SOLUTION KEY: A HOLE FROM TWO CROSSED LINE EXPOSURES IN ONE RESIST

Total: 12 marks. Numbers in square brackets are marks.

QUESTION

A positive resist receives two KrF laser exposures, one after the other, and is then developed once. The dose of the first varies along x, that of the second along y:

E₁ = E₀(1 + V cos X),  X = 2πx/P
E₂ = E₀(1 + V cos Y),  Y = 2πy/P

Here E₀ is the mean dose of one exposure, V is the modulation (0 < V < 1), and the pitch is P = 300 nm in both directions. The resist is modelled as linear: what it stores at a point is proportional to the total dose received there, and the first exposure does not change the absorption of the second. Diffusion and variation with depth are left out of the model. The resist clears where the total dose exceeds

E_th = (2 + cV)E₀,  with c = 0.5.

The modulation is an assumed parameter, V = 0.8. Find the half-widths of the hole centred at x = y = 0 along the axes and along the diagonals, and state in which directions the hole is longest and shortest. A half-width is the distance from the centre to the edge of the hole.

INCORRECT ATTEMPT (the answer reached here is wrong)

W1. Divide both doses by E₀:
e₁ = 1 + V cos X,  e₂ = 1 + V cos Y.

W2. A hole needs light from both exposures, so the combined dose in units of E₀ is the product:
e = e₁e₂ = (1 + V cos X)(1 + V cos Y).

W3. The edge lies where this equals the threshold:
(1 + V cos X)(1 + V cos Y) = 2 + cV.

W4. On the x axis Y = 0, so (1 + V)(1 + V cos X) = 2 + cV and
cos X = (1 + cV − V)/[V(1 + V)].
The half-width is (P/2π) arccos{(1 + cV − V)/[V(1 + V)]} = 54.5 nm.

W5. On the diagonal X = Y, so (1 + V cos X)² = 2 + cV and
cos X = [√(2 + cV) − 1]/V.
The distance from the centre is √2 times |x|, so the half-width is
√2 (P/2π) arccos{[√(2 + cV) − 1]/V} = 55.0 nm.

W6. Wrong conclusion: the half-width is 54.5 nm along the axes and 55.0 nm along the diagonals, so the hole reaches further along the diagonals.

THE SYMPTOM [2]

Take the point x = y = P/4. Both cosines vanish there, so each exposure delivers E₀ and the resist has received 2E₀. Line W2 gives e = 1, a total of E₀. Half of the delivered dose is missing.

The average over one cell of side P shows the same loss. Each cosine averages to zero, so the two exposures together deliver a mean dose of 2E₀. The mean of the product in W2 is E₀.

A third test closes the shutter for the second exposure. Then e₂ = 0, and the product is zero everywhere, although the resist still holds the dose E₁ of the first exposure.

THE FAULTY LINE [2]

The faulty line is W2. Lines W3 to W5 follow correctly from it and carry its error forward.

The two doses reach the same resist at different times. In a linear resist the stored exposure is proportional to their sum. The wish that both exposures contribute to a hole is met by the height of the threshold: one exposure alone delivers at most (1 + V)E₀, which is less than 2E₀ and therefore less than E_th. It gives no reason to multiply.

Expanding the product shows what the slip does:

e₁e₂ = 1 + V(cos X + cos Y) + V² cos X cos Y.

Compared with the sum e₁ + e₂, the constant has fallen from 2 to 1 and a cross term has appeared. The cross term equals (V²/2)[cos(X + Y) + cos(X − Y)]. These are gratings along the diagonals, which neither exposure contains and which addition cannot create.

MENDED DERIVATION [6]

Step 1. Add the doses. [1]

E₁ + E₂ = E₀[2 + V(cos X + cos Y)].

Step 2. Apply the threshold. [1]

Setting the sum equal to (2 + cV)E₀ removes both the constant 2 and the factor V:

cos X + cos Y = c.

The resist clears where the left side exceeds c. For a given c the shape of the hole therefore does not depend on V.

Step 3. Show that the holes are isolated for 0 < c < 2. [1]

Consider the cell |X| ≤ π, |Y| ≤ π. At its centre the sum of cosines is 2, which exceeds c. On its border one cosine is −1 and the other is at most 1, so the sum is at most 0, which is below c. Along a ray from the centre, with r = √(X² + Y²),

d(cos X + cos Y)/dr = −(X sin X + Y sin Y)/r.

Inside the cell neither X sin X nor Y sin Y is negative, and away from the centre at least one is positive. The sum of cosines thus falls steadily along each ray and passes c once. Each cell holds one closed hole, which does not touch the border.

Step 4. Find the two half-widths. [2]

On the x axis Y = 0, so cos X = c − 1. The y axis gives the same by symmetry:

a = (P/2π) arccos(c − 1).

On the diagonal X = Y, so cos X = c/2, and the distance from the centre is √2 |x|:

d = √2 (P/2π) arccos(c/2).

With P = 300 nm and c = 0.5:

a = 100 nm along the axes
d = 89.0 nm along the diagonals

The full width along x is 200 nm, which leaves 100 nm of resist between neighbouring holes on that line.

Step 5. Find the longest and shortest directions. [1]

Where the distance from the centre is stationary along the edge, the gradients of X² + Y² and of cos X + cos Y are parallel. This requires X = μ sin X and Y = μ sin Y with one common factor μ. Either one coordinate is zero, which is an axis, or (sin X)/X = (sin Y)/Y.

The function (sin t)/t is even. Its derivative is (t cos t − sin t)/t². The numerator is zero at t = 0 and has the derivative −t sin t, so it is negative for 0 < t < π. Hence (sin t)/t falls steadily on that interval, and the second case requires |X| = |Y|, which is a diagonal. The longest and shortest half-widths must therefore be a and d.

To order them, write A = arccos(c − 1) and D = arccos(c/2). Then cos D = (1 + cos A)/2. Define

f(A) = 1 + cos A − 2 cos(A/√2).

It satisfies f(0) = 0, and its derivative is

f′(A) = √2 sin(A/√2) − sin A = A[(sin(A/√2))/(A/√2) − (sin A)/A].

The bracket is positive for 0 < A < π, because (sin t)/t falls and A/√2 is smaller than A. So f(A) > 0, which means cos D > cos(A/√2). The cosine falls between 0 and π, so D < A/√2 and d < a.

For every c between 0 and 2 the hole is longest along the x and y axes and shortest along the diagonals.

Step 5 is illustrated by the half-width plotted against direction, from the x axis to the y axis, for three values of c at the fixed pitch P = 300 nm. Each curve is highest at its two ends, on the axes, and lowest midway, on the diagonal. As c grows the hole shrinks and the dip becomes shallower, so the outline comes closer to a circle.

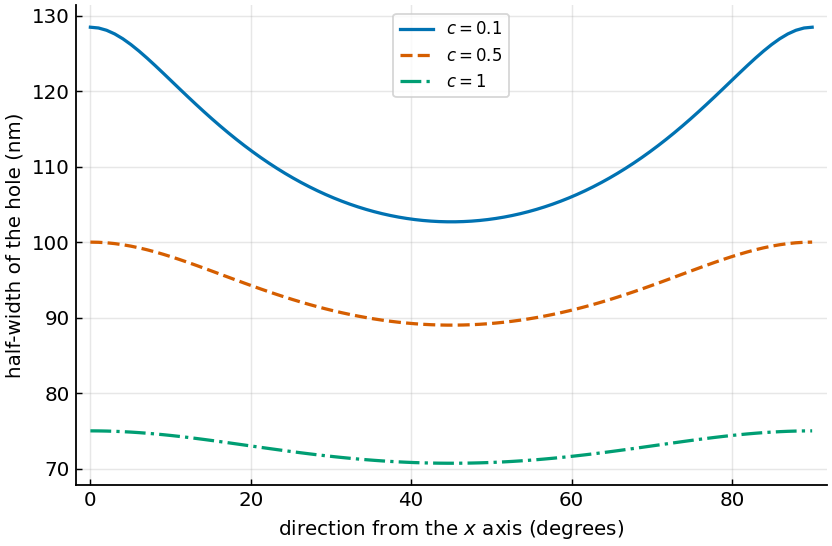

SIZE OF THE ERROR [2]

The sign of the error follows from the difference between the correct and the faulty dose, in units of E₀:

(e₁ + e₂) − e₁e₂ = 1 − V² cos X cos Y.

This is positive at every point for 0 < V < 1. The product understates the dose everywhere, so at the same threshold the faulty hole lies inside the true one.

For the stated pitch and c, and the assumed V = 0.8, the threshold is 2.40 E₀ and the half-widths compare as follows.

Along the axes:
correct 100 nm, faulty 54.5 nm;
too small by 45.5 nm, or 45.5 % of the correct value.

Along the diagonals:
correct 89.0 nm, faulty 55.0 nm;
too small by 34.0 nm, or 38.2 % of the correct value.

The slip also reverses the order of the two half-widths: the correct hole reaches further along the axes, the faulty one further along the diagonals.

A new threshold does not rescue the product. Let the threshold in W3 be replaced by

τ = (1 + V)(1 + V(c − 1)) = 1.08,

which is chosen so that the axial half-width comes out at the correct 100 nm. The diagonal half-width is then

√2 (P/2π) arccos[(√τ − 1)/V] = 103 nm

instead of 89.0 nm, too large by 15.4 %. With the size along the axes corrected, the shape is still wrong.

The correct half-widths rest on the pitch, on c and on the linear threshold model. The faulty half-widths, and with them the size of the error, depend also on the assumed V.